Q: Where does Fock exchange sit inside Σ = iGW, and which part wins when?

I set the vertex in Hedin's equations to a product of delta functions and get Σ = iGW. I'd like to see the Fock operator drop out with the right sign, and to know what the remainder does at high frequency. My test case is two neighbouring dangling bonds on a semiconductor surface: two orbitals, two electrons, hopping t, on-site repulsion U and intersite repulsion V. How do exchange and correlation scale with t, U, V and ω, and where do the regimes meet?

A: In your dimer, exchange adds V to the gap, while correlation is controlled by ½(U−V)/t. Both follow from splitting W into its instantaneous and its frequency-dependent part.

1. FROM THE VERTEX TO iGW

Conventions: ħ = 1, 1 = (x₁,t₁), x includes spin, and G(12) = −i⟨T ψ(1)ψ†(2)⟩. The Hartree potential is kept outside Σ. The basis is finite, the orbitals are real, the ground state is non-magnetic with a gap, and η → 0⁺. Hedin's equations for P and Σ are

P(12) = −i ∫d(34) G(13) G(41⁺) Γ(34;2)
Σ(12) = i ∫d(34) G(13) Γ(32;4) W(41⁺)

together with W = v + vPW. Inserting Γ(12;3) = δ(12)δ(13) and using W(12) = W(21) gives

P(12) = −i G(12) G(21⁺)
Σ(12) = i G(12) W(1⁺2).

For real orbitals W is even in frequency, so the Fourier transform in t₁−t₂ is

Σ(ω) = (i/2π) ∫dω′ exp(iηω′) G(ω+ω′) W(ω′),

where G and W are multiplied element by element in x,x′.

Now write W = v + Wp.

Exchange. v does not depend on ω′, and the factor exp(iηω′) closes the contour in the upper half plane. The poles of G(ω+ω′) there belong to the occupied orbitals, each with residue φᵢ(x)φᵢ(x′). Hence

Σx(x,x′) = (i/2π)(2πi) Σᵢ φᵢ(x)φᵢ(x′) v = −ρ(x,x′) v(r−r′).

This is the static Fock operator. Here ρ is the density matrix with spin labels; for each spin of a closed shell it is half the spin-summed one.

Correlation. Let Wp have modes Ωₛ > 0:

Wp(ω) = Σₛ wₛ(x)wₛ(x′) [1/(ω−Ωₛ) − 1/(ω+Ωₛ)], with Ωₛ → Ωₛ−iη.

The same contour integration gives terms wₛwₛφᵢφᵢ/(ω−εᵢ+Ωₛ) for occupied i and wₛwₛφₐφₐ/(ω−εₐ−Ωₛ) for empty a. At large ω the orbital sum becomes complete, so

Σc(x,x′;ω) → δ(x,x′) Σₛ wₛ(x)²/ω.

Correlation therefore decays as 1/ω and exchange does not decay.

2. THE DIMER IN CLOSED FORM

The orbitals are g = (1+2)/√2, doubly occupied, and u = (1−2)/√2, empty. Define Δ and D by

t = Δ/2, D = U−V, with U > V ≥ 0 and t > 0.

For each spin all elements of ρ equal 1/2. Σx is thus −U/2 on a site and −V/2 between sites. In the orbital basis it is −(U+V)/2 for g and −(U−V)/2 for u, which widens the gap by V.

I evaluate one pass of GW. The input G has the Hartree levels plus the constant −U/2, and the zero of energy is at their midpoint, so the levels are ∓Δ/2. A rigid shift of both levels leaves P unchanged.

With sᵢ = +1, −1 on the two sites, the spin-summed polarisation is

Pᵢⱼ = sᵢsⱼ Δ/(ω²−Δ²).

On the vector (1,−1) the interaction v has eigenvalue D and P has eigenvalue 2Δ/(ω²−Δ²). Solving W = v + vPW gives

Wp,ᵢⱼ = sᵢsⱼ ΔD²/(ω²−Ω²), Ω² = Δ² + 2ΔD.

The signs sᵢsⱼ exchange g and u in the product GWp. The frequency integral then yields

Σc,g = A/(ω−b), Σc,u = A/(ω+b),
A = ½ΔD²/Ω, b = Δ/2 + Ω.

The u level E obeys E = a + A/(E+b), with a = (Δ+V)/2. The g level is its mirror image at −E. Solving the quadratic equation, the GW gap is

Eg = 2E = Δ + V + C, C = R − S,
S = a + b = Δ + V/2 + Ω, R = √(S² + 2ΔD²/Ω).

The quasiparticle weight is Z = 1/(1 + A/(E+b)²) = (R+S)/(2R).

For comparison, the exact gap of the same model is E(3) + E(1) − 2E(2), where E(N) is the lowest energy of N electrons. Measured from the bare site level, E(1) = −t, E(3) = 2(V + U/2) − t and E(2) = (U+V)/2 − ½√(D²+4Δ²). Therefore

Eg,exact = Δ + V + √(D²+4Δ²) − 2Δ.

3. DIMENSIONAL ANALYSIS

Σ, W, t, U, V and ω are energies; G and P are inverse energies in the site basis. Multiplying t, U, V and ω by a common factor multiplies Σ by that factor. Two ratios fix the gap in units of Δ:

λ = D/Δ and ν = V/Δ.

The strength A/Δ² = λ²/(2√(1+2λ)) depends on λ alone.

4. THE LIMITS

Weak coupling, λ → 0 at fixed ν. Expanding Ω, A and R gives

C/Δ = λ²/q · [1 − λ(1 + 1/q)] + O(λ⁴), q = (4 + ν)/2.

For the exact gap the corresponding term is λ²/4. If U and V are both small compared with Δ, GW gives C = D²/(2Δ) and the exact result is D²/(4Δ). GW thus has twice the correct second-order correlation. Symmetry keeps g occupied, so first-order insertions leave ρ unchanged; the missing −D²/(4Δ) is the second-order exchange diagram, which the delta-function vertex removes. Large t at fixed U and V is this same limit.

Strong coupling, λ → ∞ at fixed ν. Now Ω → √(2ΔD) and A → Δ^(1/2) D^(3/2)/(2√2). In R the term 2ΔD²/Ω outgrows S², so

Eg/Δ = 2^(1/4) λ^(3/4) − √2 λ^(1/2) + O(λ^(1/4)).

The exact gap grows as λ. The ratio of GW to exact therefore falls as λ^(−1/4), and Z → 1/2. Large U at fixed t and V belongs here.

Small t at fixed U and V, with V > 0. Both ratios diverge together, and the result changes:

Eg = V + √2 Δ^(1/2) D^(3/2)/V + O(Δ).

The exact gap tends to U. GW retains the exchange V and loses the whole remainder U−V.

Small and large V at fixed D and t. Differentiating the closed form gives

∂Eg/∂V = Z.

So a small V opens the GW gap by ZV, with Z taken at V = 0. For large V,

Eg = Δ + V + 2ΔD²/(ΩV) + O(1/V²).

If instead V approaches U at fixed U and t, D vanishes and exchange alone remains.

Frequency. For the u orbital,

|ω| ≪ b: Σc,u = (A/b)(1 − ω/b + …)
|ω| ≫ b: Σc,u = (A/ω)(1 − b/ω + …).

In the site basis the leading tail is A/ω on each site. Between sites the 1/ω terms of g and u cancel, leaving Ab/ω².

5. WHERE THE REGIMES MEET

Each crossover is the point where two limiting forms are equal.

• Screening strength A: D²/2 meets Δ^(1/2) D^(3/2)/(2√2) at D = Δ/2.
• Gap correction at V = 0: λ²/2 meets 2^(1/4) λ^(3/4) at D = 2Δ.
• V at fixed D and t: V/2 equals the rest of S at V = 2(Δ+Ω).
• Small t: V²/4 meets the limiting form of 2ΔD²/Ω at Δ = ½(V/2)⁴/D³.
• Frequency: the low and high forms meet at |ω| = b.

6. NUMBERS FOR THE DIMER

Take assumed model parameters t = 0.5 eV, U = 2 eV and V = 0.8 eV. They give λ = 1.20 and ν = 0.800, between the first two crossovers above.

Mode energy Ω: 1.84 eV
Strength A: 0.390 eV²
Hartree gap Δ: 1 eV
Exchange contribution V: 0.8 eV
GW correlation contribution C: 0.232 eV
GW gap: 2.03 eV
Exact gap of the model: 2.13 eV
Quasiparticle weight Z: 0.967

Exchange is the larger of the two GW gap corrections here. The crossover in frequency is at 2.34 eV, the one in V at 5.69 eV, and the small-t one at t = 3.70 meV.

Holding ν at its value above and varying λ gives these correlation contributions to the gap:

λ | GW C/Δ | exact C/Δ | Z
0.1 | 0.00366 | 0.00250 | 0.999
0.5 | 0.0621 | 0.0616 | 0.989
2 | 0.463 | 0.828 | 0.944
10 | 2.93 | 8.20 | 0.836

The GW and exact contributions are equal at λ = 0.513. The dimer lies above that value, and its GW gap is below the exact one. GW correlation equals exchange at λ = 3.10.

The passage from weak to strong coupling is plotted here as the GW and exact values of C/Δ against λ, with ν held at 0.800. The GW curve starts above the exact one, crosses it at λ = 0.513 and then falls increasingly below it. At the dimer's λ = 1.20 both curves are still under the exchange line, which GW correlation reaches only at λ = 3.10.

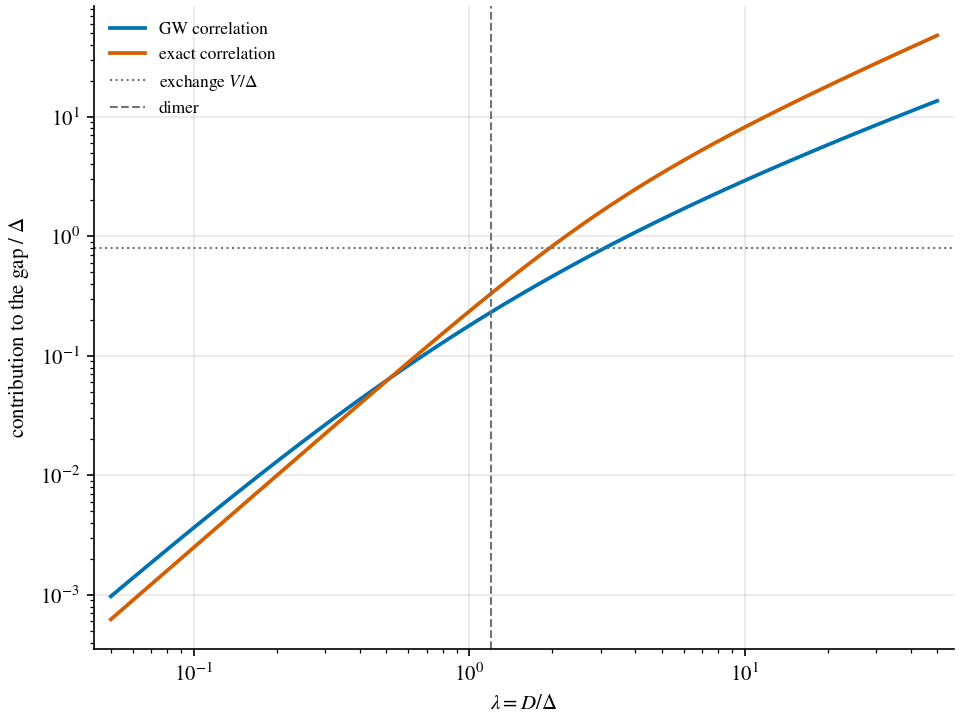

So the Fock part is fixed by ρ and v alone and gives the dimer its V. The dynamic part starts as D² at weak coupling, passes to D^(3/4) in the gap at strong coupling, and vanishes as 1/ω at high frequency.